\section*{Strain shift of the equilibrium SiGe composition on silicon}

\subsection*{Problem}

A coherent layer $\mathrm{Si}_{1-x}\mathrm{Ge}_x$ on a thick Si(001) substrate exchanges atoms with a gas that contains $\mathrm{SiCl_2}$ and $\mathrm{GeCl_2}$. Find how the coherency strain changes the equilibrium ratio $x/(1-x)$ relative to a relaxed alloy in contact with the same gas. Show in which direction germanium moves, and evaluate the shift for $\mathrm{Si}_{0.95}\mathrm{Ge}_{0.05}$ at $900\,^\circ\mathrm{C}$.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The layer has uniform composition. It contains $n$ moles of atoms, of which the fraction $x$ is germanium. The substrate is pure silicon, keeps its relaxed lattice parameter $a_{\mathrm{Si}}$, and exchanges no atoms with the layer. Surface and interface energies do not depend on $x$ or $n$.
\item The relaxed alloy has the lattice parameter $a(x)=a_{\mathrm{Si}}(1+e_0x)$ with constant $e_0>0$. Strain is measured from the relaxed alloy, is positive in tension, and is kept to first order in $e_0x$.
\item The layer is a linearly elastic cubic crystal. Its stiffnesses $C_{11}$, $C_{12}$, $C_{44}$ and its volume $V$ per mole of atoms do not depend on $x$. The crystal is mechanically stable, so that $C_{44}>0$, $C_{11}>C_{12}$ and $C_{11}+2C_{12}>0$. Stress is measured relative to the hydrostatic pressure of the gas.
\item The relaxed alloy is an ideal substitutional solution.
\item The gas is ideal. Temperature $T$ and total pressure are fixed.
\end{enumerate}

\subsection*{(a) Elastic energy of the coherent layer [5 marks]}

Coherency forces the layer to adopt the in-plane lattice parameter of the substrate. To first order, both in-plane strains are therefore
\begin{equation}
\varepsilon=\frac{a_{\mathrm{Si}}-a(x)}{a(x)}=-e_0x .
\label{eq:strain}
\end{equation}
The layer is compressed in the plane. Let the axes lie along the cube edges, with $z$ normal to the surface. The in-plane shear is zero because the substrate fixes the square surface cell. The two remaining shears enter the energy as $C_{44}(\gamma_{yz}^2+\gamma_{zx}^2)/2$, without coupling to the normal strains, and this term is smallest when both vanish. The energy density is then
\begin{equation}
u=\tfrac12 C_{11}\left(2\varepsilon^2+\varepsilon_z^2\right)
+C_{12}\left(\varepsilon^2+2\varepsilon\varepsilon_z\right).
\label{eq:u}
\end{equation}

The upper surface carries no traction beyond the gas pressure, so the normal stress vanishes:
\begin{equation}
\sigma_z=\frac{\partial u}{\partial\varepsilon_z}
=C_{11}\varepsilon_z+2C_{12}\varepsilon=0,
\qquad
\varepsilon_z=-\frac{2C_{12}}{C_{11}}\,\varepsilon .
\label{eq:ez}
\end{equation}
Insertion into \eqref{eq:u} gives
\begin{equation}
u=\left(C_{11}+C_{12}+\frac{2C_{12}^2}{C_{11}}-\frac{4C_{12}^2}{C_{11}}\right)\varepsilon^2
=M\varepsilon^2,
\label{eq:uM}
\end{equation}
with
\begin{equation}
M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}
=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}} .
\label{eq:M}
\end{equation}
The in-plane stress is $\sigma=(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_z=M\varepsilon$, which identifies $M$ as the biaxial modulus. Each of the two in-plane directions contributes $\sigma\varepsilon/2$, and their sum is $M\varepsilon^2$. The stability conditions make $C_{11}$ positive, and the factorised form then shows that $M>0$.

Because stress is counted from the gas pressure, the elastic work is the increase in Gibbs energy of the layer over the relaxed alloy. Per mole of atoms it is
\begin{equation}
g_{\mathrm{el}}(x)=VM\varepsilon^2=Wx^2,
\qquad W=VMe_0^2>0 .
\label{eq:gel}
\end{equation}

\subsection*{(b) Cost of replacing silicon by germanium [4 marks]}

The molar Gibbs energy of the layer is $g(x)=g_{\mathrm r}(x)+Wx^2$, where the relaxed ideal solution has
\begin{equation}
g_{\mathrm r}(x)=(1-x)\mu^\circ_{\mathrm{Si}}+x\mu^\circ_{\mathrm{Ge}}
+RT\left[x\ln x+(1-x)\ln(1-x)\right].
\label{eq:gr}
\end{equation}
Here $\mu^\circ_{\mathrm{Si}}$ and $\mu^\circ_{\mathrm{Ge}}$ are the chemical potentials of the relaxed pure solids at the given temperature and total pressure.

Let $d\xi$ moles of silicon in the layer be replaced by germanium. The number of atoms $n$ stays fixed and $dx=d\xi/n$, so the Gibbs energy of the layer changes by
\begin{equation}
d(ng)=n\,g'(x)\,dx=g'(x)\,d\xi .
\label{eq:exchange}
\end{equation}
Differentiation of $g$ gives
\begin{equation}
g'(x)=\mu^\circ_{\mathrm{Ge}}-\mu^\circ_{\mathrm{Si}}
+RT\ln\frac{x}{1-x}+2Wx .
\label{eq:gprime}
\end{equation}
The factor 2 in the strain term comes from the quadratic energy: each added germanium atom increases the misfit of the whole layer.

\subsection*{(c) Equilibrium with the gas [5 marks]}

The exchange reaction is
\begin{equation}
\mathrm{GeCl_2(g)}+\mathrm{Si(layer)}
\rightleftharpoons
\mathrm{SiCl_2(g)}+\mathrm{Ge(layer)} .
\label{eq:reaction}
\end{equation}
It conserves chlorine, the number of gas molecules and the number of atoms in the layer. For an advance $d\xi$, the total Gibbs energy changes by
\begin{equation}
dG=\left[g'(x)+\mu_{\mathrm{SiCl_2}}-\mu_{\mathrm{GeCl_2}}\right]d\xi .
\label{eq:dG}
\end{equation}
At equilibrium the bracket is zero. For the ideal gas, $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$, where $p^\circ$ is the standard pressure. Define
\begin{equation}
\rho=\frac{p_{\mathrm{GeCl_2}}}{p_{\mathrm{SiCl_2}}},
\qquad
RT\ln K=\mu^\circ_{\mathrm{Si}}+\mu^\circ_{\mathrm{GeCl_2}}
-\mu^\circ_{\mathrm{Ge}}-\mu^\circ_{\mathrm{SiCl_2}} .
\label{eq:K}
\end{equation}
Equation \eqref{eq:gprime} and the equilibrium condition then give
\begin{equation}
RT\ln\frac{x}{1-x}+2Wx=RT\ln(K\rho).
\label{eq:eq}
\end{equation}
Therefore
\begin{equation}
\frac{x}{1-x}=K\rho\,\exp\left(-\frac{2VMe_0^2x}{RT}\right).
\label{eq:coh}
\end{equation}
A relaxed alloy has no elastic term. Its composition $x_{\mathrm r}$ in the same gas satisfies
\begin{equation}
\frac{x_{\mathrm r}}{1-x_{\mathrm r}}=K\rho .
\label{eq:relaxed}
\end{equation}
Division of \eqref{eq:coh} by \eqref{eq:relaxed} yields the required result:
\begin{equation}
\boxed{\;
\frac{x}{1-x}=\frac{x_{\mathrm r}}{1-x_{\mathrm r}}
\exp\left(-\frac{2VMe_0^2x}{RT}\right)
\;}
\label{eq:result}
\end{equation}
The $x$ in the exponent is the composition of the coherent layer. For given $x_{\mathrm r}$ the result is an implicit equation for $x$; for given $x$ it yields $x_{\mathrm r}$ directly.

The same factor follows for any pair of gas molecules $\mathrm{SiX}$ and $\mathrm{GeX}$ with identical ligands X. Changing the pair alters $K$ and $\rho$, but leaves $g'(x)$ unchanged.

\subsection*{(d) Uniqueness and sign [3 marks]}

The left side of \eqref{eq:eq} has the derivative
\begin{equation}
g''(x)=\frac{RT}{x(1-x)}+2W>0,
\qquad 0<x<1 .
\label{eq:second}
\end{equation}
It rises continuously from $-\infty$ at $x\to0$ to $+\infty$ at $x\to1$. Hence each positive $K\rho$ gives one equilibrium composition, and the positive curvature makes it a minimum of the Gibbs energy at fixed gas chemical potentials.

The exponential in \eqref{eq:result} is smaller than one for $x>0$. Since $x/(1-x)$ increases with $x$, it follows that $x<x_{\mathrm r}$. In the same gas, the coherent layer contains less germanium than the relaxed alloy.

\subsection*{(e) The gas over a solid of given composition [4 marks]}

Now compare a coherent and a relaxed solid of the same $x$. Equation \eqref{eq:eq}, written with and without the strain term, gives
\begin{equation}
\frac{\rho_{\mathrm{coh}}}{\rho_{\mathrm{rel}}}
=\exp\left(\frac{2VMe_0^2x}{RT}\right)>1 .
\label{eq:gasratio}
\end{equation}
The gas in equilibrium with the coherent solid has the larger germanium-to-silicon ratio. This comparison does not need premise 4, because $g_{\mathrm r}'(x)$ is the same for both solids and cancels whatever its form.

The separate chemical potentials show how the ratio arises. With $n_{\mathrm{Ge}}=nx$ and $n_{\mathrm{Si}}=n(1-x)$, the elastic energy of the layer is
\begin{equation}
G_{\mathrm{el}}=W\frac{n_{\mathrm{Ge}}^2}{n_{\mathrm{Ge}}+n_{\mathrm{Si}}} .
\label{eq:Gel}
\end{equation}
Added atoms thicken the layer at fixed area. The partial derivatives are
\begin{equation}
\frac{\partial G_{\mathrm{el}}}{\partial n_{\mathrm{Ge}}}=W(2x-x^2),
\qquad
\frac{\partial G_{\mathrm{el}}}{\partial n_{\mathrm{Si}}}=-Wx^2 .
\label{eq:partials}
\end{equation}
Strain raises the chemical potential of germanium and lowers that of silicon, since added silicon dilutes the misfit. The difference of the two terms is $2Wx$, in agreement with \eqref{eq:gprime}.

\subsection*{(f) Transfer of germanium in a closed vessel [4 marks]}

Let the vessel hold a fixed number $m$ of moles of the two dichlorides, with germanium fraction $y$ among them, and let \eqref{eq:reaction} be the sole reaction. Conservation of germanium reads
\begin{equation}
nx+my=N,
\label{eq:balance}
\end{equation}
with constant $N$. Thus $y$ falls as $x$ rises. Since $\rho=y/(1-y)$, equilibrium requires $\Phi(x)=0$, where
\begin{equation}
\Phi(x)=\ln\frac{x}{1-x}-\ln\frac{y}{1-y}-\ln K+\frac{2Wx}{RT} .
\label{eq:Phi}
\end{equation}
For a relaxed alloy the last term is absent. With or without this term, the function increases with $x$. It tends to $-\infty$ at the lower end of the allowed interval, where $x\to0$ or $y\to1$, and to $+\infty$ at the upper end, where $x\to1$ or $y\to0$. Each case therefore has one root.

At the root of the relaxed case, the first three terms of \eqref{eq:Phi} sum to zero and the strain term is positive. The coherent root thus lies at smaller $x$, and \eqref{eq:balance} gives a larger $y$. At equilibrium, strain rejects germanium from the layer into the gas.

\subsection*{(g) Numerical illustration [5 marks]}

The coherent layer has $x=0.05$ at $T=1173.15\ \mathrm{K}$. The model assigns the stiffnesses of silicon to this dilute layer and uses them at the stated temperature. The compiled values are $C_{11}=165.64\ \mathrm{GPa}$ and $C_{12}=63.94\ \mathrm{GPa}$ (Oses 2018). The misfit coefficient $e_0=0.04$ and the molar volume $V=12\ \mathrm{cm^3\,mol^{-1}}$ are assumed parameters.

Equations \eqref{eq:M} and \eqref{eq:gel} give
\begin{equation}
M=180.2\ \mathrm{GPa},
\qquad
W=VMe_0^2=3.46\ \mathrm{kJ\,mol^{-1}} .
\end{equation}
The exponent and the strain factor are
\begin{equation}
\frac{2Wx}{RT}=0.0355,
\qquad
\exp\left(-\frac{2Wx}{RT}\right)=0.9651 .
\end{equation}
The coherent layer has $x/(1-x)=0.05263$. Division by the strain factor gives the ratio for the relaxed alloy in the same gas:
\begin{equation}
\frac{x_{\mathrm r}}{1-x_{\mathrm r}}=0.05453,
\qquad
x_{\mathrm r}=0.05171 .
\end{equation}

In this model, coherency lowers the germanium-to-silicon ratio of the solid by $3.49$ percent at fixed gas composition. The germanium content falls from $5.171$ to $5.000$ atomic percent. For a solid held at $x=0.05$, equation \eqref{eq:gasratio} instead requires a germanium-to-silicon ratio in the gas that is $3.61$ percent higher than over the relaxed alloy.

The composition difference $x_{\mathrm r}-x$ between the relaxed alloy and the coherent layer in the same gas is plotted against $x$ for three temperatures, with the stiffnesses, $e_0=0.04$ and $V=12\ \mathrm{cm^3\,mol^{-1}}$ held fixed. It grows more than proportionally with $x$, and at a given $x$ it is smaller at higher temperature. At $x=0.05$ and $900\,^\circ\mathrm{C}$ it is only $0.171$ atomic percent.

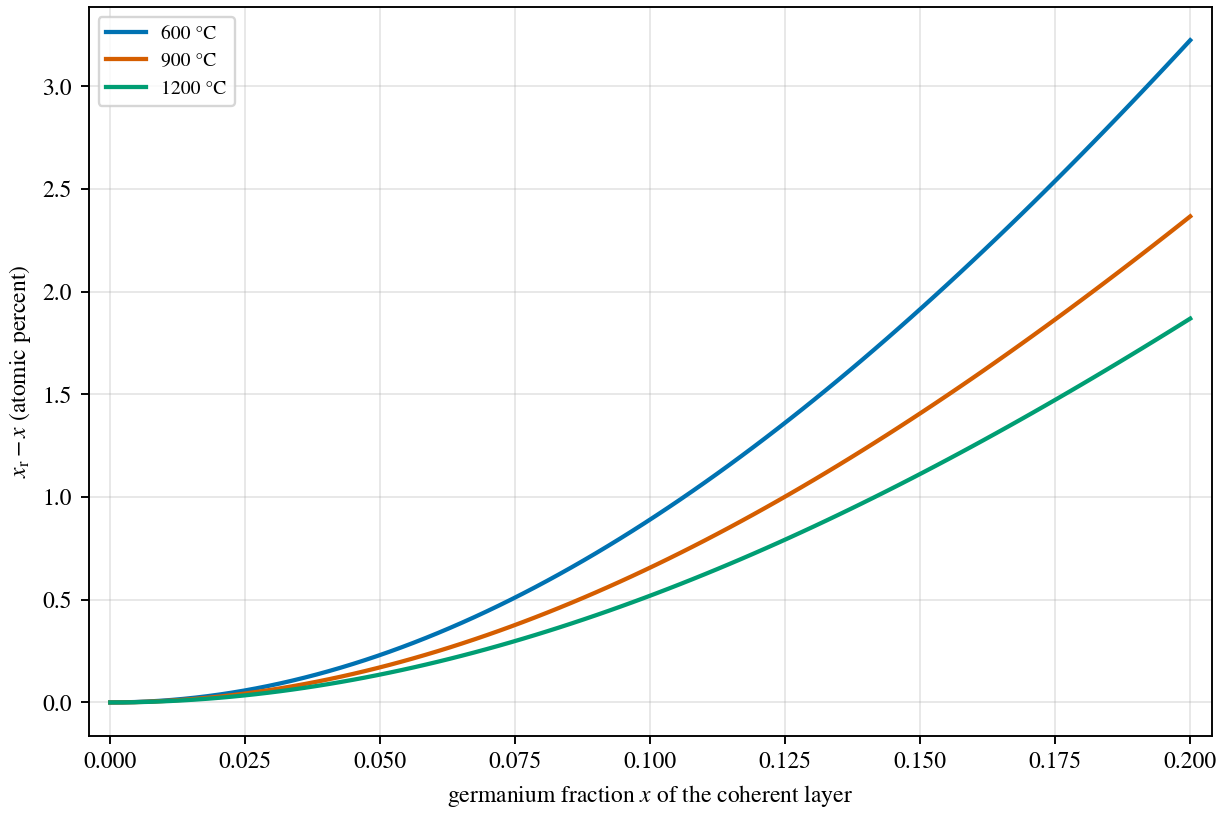

